Eddy-current power in a thin conducting disc: a one-mode model

Premises and conventions

A conducting film of sheet resistance Rs forms a disc of radius a on an insulating substrate. The model system is a transparent oxide coating of the indium tin oxide kind on display glass. A magnetic field perpendicular to the film is uniform over the disc,

  B(t) = B cos ωt,

with B the peak value and ω the angular frequency. The arrangement is symmetric about the disc axis. The film is thin enough for its current to be described by a surface current density K, in amperes per metre, with the local Ohm law E = Rs K. Displacement currents are left out. Until the self-field is added below, the field of the induced currents is left out too. Azimuthal quantities count as positive counterclockwise when seen from the side towards which positive B points. P is a power averaged over one period.

The result to be shown is

  P = πω²B²a⁴/(16 Rs).

It belongs to a disc whose edge lies at the edge of the field region. A film that continues beyond the field is treated separately below.

The model: one current pattern

Let the disc carry a single current pattern with one unknown amplitude I(t):

  K(r,t) = I(t) g(r),  g(r) = 2r/a².

The current flows in circles, so none crosses the edge. Since ∫₀ᵃ g dr = 1, I is the total current that circulates around the axis. The fraction of it flowing between radius r and the edge is

  u(r) = ∫ᵣᵃ g dr′ = 1 − r²/a².

Two integrals turn the disc into a circuit. The first is the instantaneous dissipation,

  ∫ Rs K² dA = I² Rs ∫₀ᵃ (4r²/a⁴) 2πr dr = 2πRs I².

The mode therefore has the resistance

  R₁ = 2πRs.

The second is the electromotive force. Faraday's law on a circle of radius r gives 2πr E = −πr² dB/dt, hence

  E(r,t) = (ωBr/2) sin ωt.

Ohm's law is now multiplied by g and integrated over the disc. The left side, which holds the electric field, becomes

  V(t) = ∫ g E dA = ωB sin ωt ∫₀ᵃ (r²/a²) 2πr dr = ωB A₁ sin ωt,  A₁ = πa²/2.

The same area follows from A₁ = ∫ u dA, which weights each element of flux by the fraction of the current that encircles it. The right side becomes R₁I, so the disc acts as one loop with half the disc's area and a resistance of 2πRs.

Closed solution

The circuit equation R₁I = V gives

  I(t) = [ωBa²/(4Rs)] sin ωt.

The average of sin² ωt over a period is 1/2, so

  P = (ωB A₁)²/(2R₁) = (ωBπa²/2)²/(4πRs) = πω²B²a⁴/(16 Rs).

This is the stated power law, obtained with one degree of freedom.

Comparison with the continuous sheet

The general calculation lets every radius carry its own current. Ohm's law then fixes K = E/Rs at each point, and the averaged power is

  P = ∫₀ᵃ [(ωBr/2)²/(2Rs)] 2πr dr = [πω²B²/(4Rs)] ∫₀ᵃ r³ dr = πω²B²a⁴/(16 Rs).

The two results agree because the one-mode current satisfies Ohm's law at every point:

  Rs I g = Rs · [ωBa²/(4Rs)] sin ωt · 2r/a² = (ωBr/2) sin ωt = E.

More basis functions therefore have nothing to correct. To see this explicitly, add a second pattern with u₂ = (1 − r²/a²)² and g₂ = −du₂/dr = (4r/a²)(1 − r²/a²). Let c₁ and c₂ be the peak amplitudes of the two patterns. Projecting Ohm's law on g and on g₂ gives

  2πRs (c₁ + (2/3) c₂) = ωBπa²/2,
  2πRs ((2/3) c₁ + (2/3) c₂) = ωBπa²/3.

The solution is c₁ = ωBa²/(4Rs) and c₂ = 0. The second pattern stays empty although it is coupled to the first by the resistance matrix.

Comparison with a set of rings

The shape of the basis function matters. Divide the disc instead into N concentric rings of width d = a/N, with mean radii rₙ = (n − 1/2)d. Assign to each ring the electromotive force of its mean circle, with peak value ωBπrₙ², and the resistance 2πrₙRs/d. The sum of the ring powers is

  P_N = [πω²B²/(4Rs)] Σ rₙ³ d,  n = 1 … N.

With Σ (n − 1/2)³ = N²(2N² − 1)/8 this becomes

  P_N = P [1 − 1/(2N²)].

  N = 1: P_N/P = 1/2
  N = 2: P_N/P = 7/8
  N = 4: P_N/P = 31/32

One ring gives half the power, and the rings reach P in the limit N → ∞. One linear current pattern gives P at once.

Numbers for a model coating

Take a disc of radius a = 10 mm, a frequency ω/2π = 1 MHz and a peak field B = 0.5 mT. The sheet resistance is assumed to be Rs = 15 Ω. The circuit quantities are then

  mode resistance R₁ = 94.2 Ω,
  peak electromotive force ωBA₁ = 0.493 V,
  peak circulating current = 5.24 mA,
  absorbed power P = 1.29 mW.

The fourth power of a comes from the electromotive force alone: its square grows as a⁴, while R₁ does not depend on a. Doubling the radius of both disc and field thus multiplies P by 16.

Contactless readout

Let the field come from a coil with peak current Ic, and write B = βIc. At fixed Ic the power absorbed by the film appears at the coil terminals as an added series resistance ΔR, defined by P = ΔR Ic²/2. Hence

  ΔR = πω²β²a⁴/(8Rs).

At fixed ω, β and a, the added resistance is proportional to the sheet conductance 1/Rs. For an assumed coil constant β = 1 mT/A, the model coating gives ΔR = 0.0103 Ω. Solving for the sheet resistance,

  Rs = πω²β²a⁴/(8ΔR).

A made-up reading of ΔR = 0.012 Ω with the same coil and disc corresponds to Rs = 12.9 Ω.

A film that continues beyond the field

Now let the film extend to a radius b > a, while the field remains uniform for r < a and vanishes between a and b. The return flux passes outside b. For a < r < b the enclosed flux stays at πa²B(t), so the peak electric field is ωBa²/(2r). The outer part of the film absorbs

  ∫ₐᵇ [(ωBa²/(2r))²/(2Rs)] 2πr dr = [πω²B²a⁴/(4Rs)] ln(b/a).

Adding the inner part gives

  P_b = [πω²B²a⁴/(16Rs)] [1 + 4 ln(b/a)].

The proportionality to 1/Rs survives, but the prefactor depends on the size of the film. For b = 30 mm the bracket equals 5.39. If the disc law were applied to this larger film, the model coating of 15 Ω would be read as 2.78 Ω. The disc law is recovered for b = a.

Self-field within the one-mode model

The one-mode circuit also gives a measure of screening. Return to the disc of radius a, let the permeability be μ₀ everywhere, and keep the single pattern g as a premise of the model. The self-inductance L₁ is the flux of the mode's own field, weighted with u, per unit current.

Expand u in Bessel functions of wavenumber κ:

  u(r) = ∫₀^∞ û(κ) J₀(κr) κ dκ,
  û(κ) = ∫₀ᵃ u(r) J₀(κr) r dr = 2J₂(κa)/κ².

A component J₀(κr) of u carries the current density κJ₁(κr) per unit I. Its magnetic field has a normal part proportional to J₀(κr) exp(−κ|z|), and the jump of the tangential part across the film must equal μ₀K. This fixes the normal field in the film as (μ₀κ/2) J₀(κr) per unit I. Therefore

  L₁ = 2π ∫₀^∞ û² (μ₀κ/2) κ dκ = 4πμ₀a ∫₀^∞ [J₂(x)²/x²] dx.

The last integral equals 4/(15π), so

  L₁ = 16μ₀a/15.

The circuit equation is now L₁ dI/dt + R₁I = V. Its steady solution has the peak current ωBA₁/√(R₁² + ω²L₁²), and the absorbed power becomes

  P_s = P/(1 + q²),  q = ωL₁/R₁ = 8μ₀ωa/(15πRs).

For the model coating q = 8.94 × 10⁻⁴, and the relative reduction of the power, q²/(1 + q²), is 7.99 × 10⁻⁷. In this one-mode circuit the power law is the limit q → 0. The correction starts at order q² because the self-induced voltage is a quarter period out of phase with the current.

The plot below compares P with the one-mode result P_s as the sheet resistance varies, at fixed a = 10 mm, ω/2π = 1 MHz and B = 0.5 mT. The curves coincide at large Rs and part towards q = 1, which lies at Rs = 0.0134 Ω. There P_s has its maximum, and at still smaller Rs it falls while the power law keeps rising.

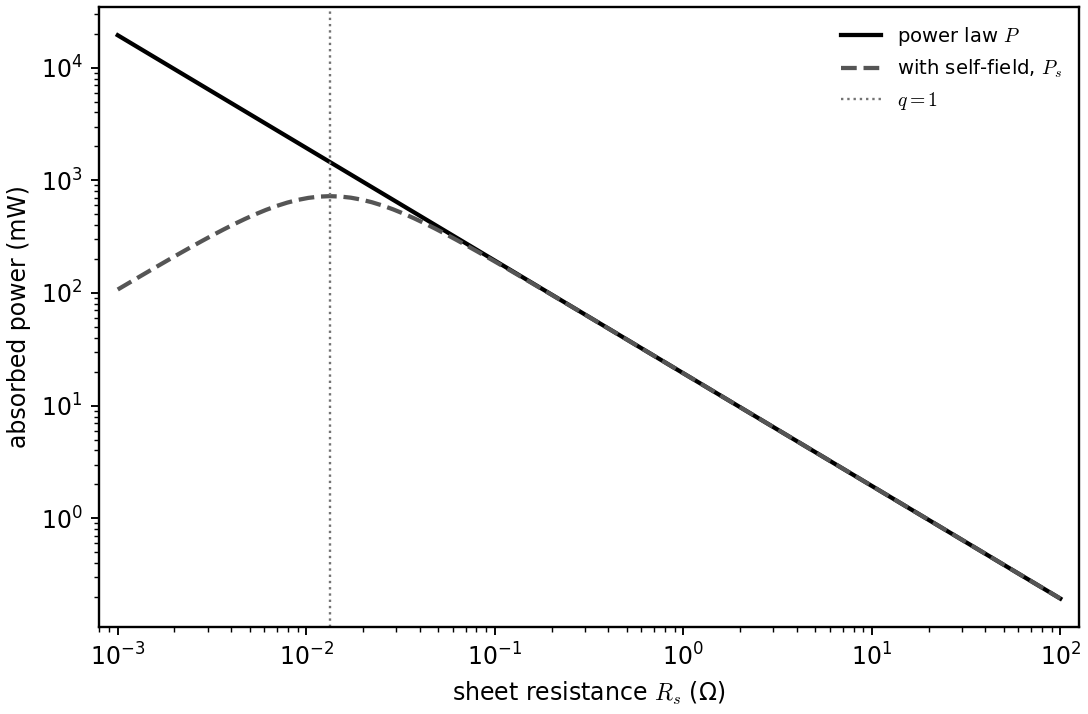

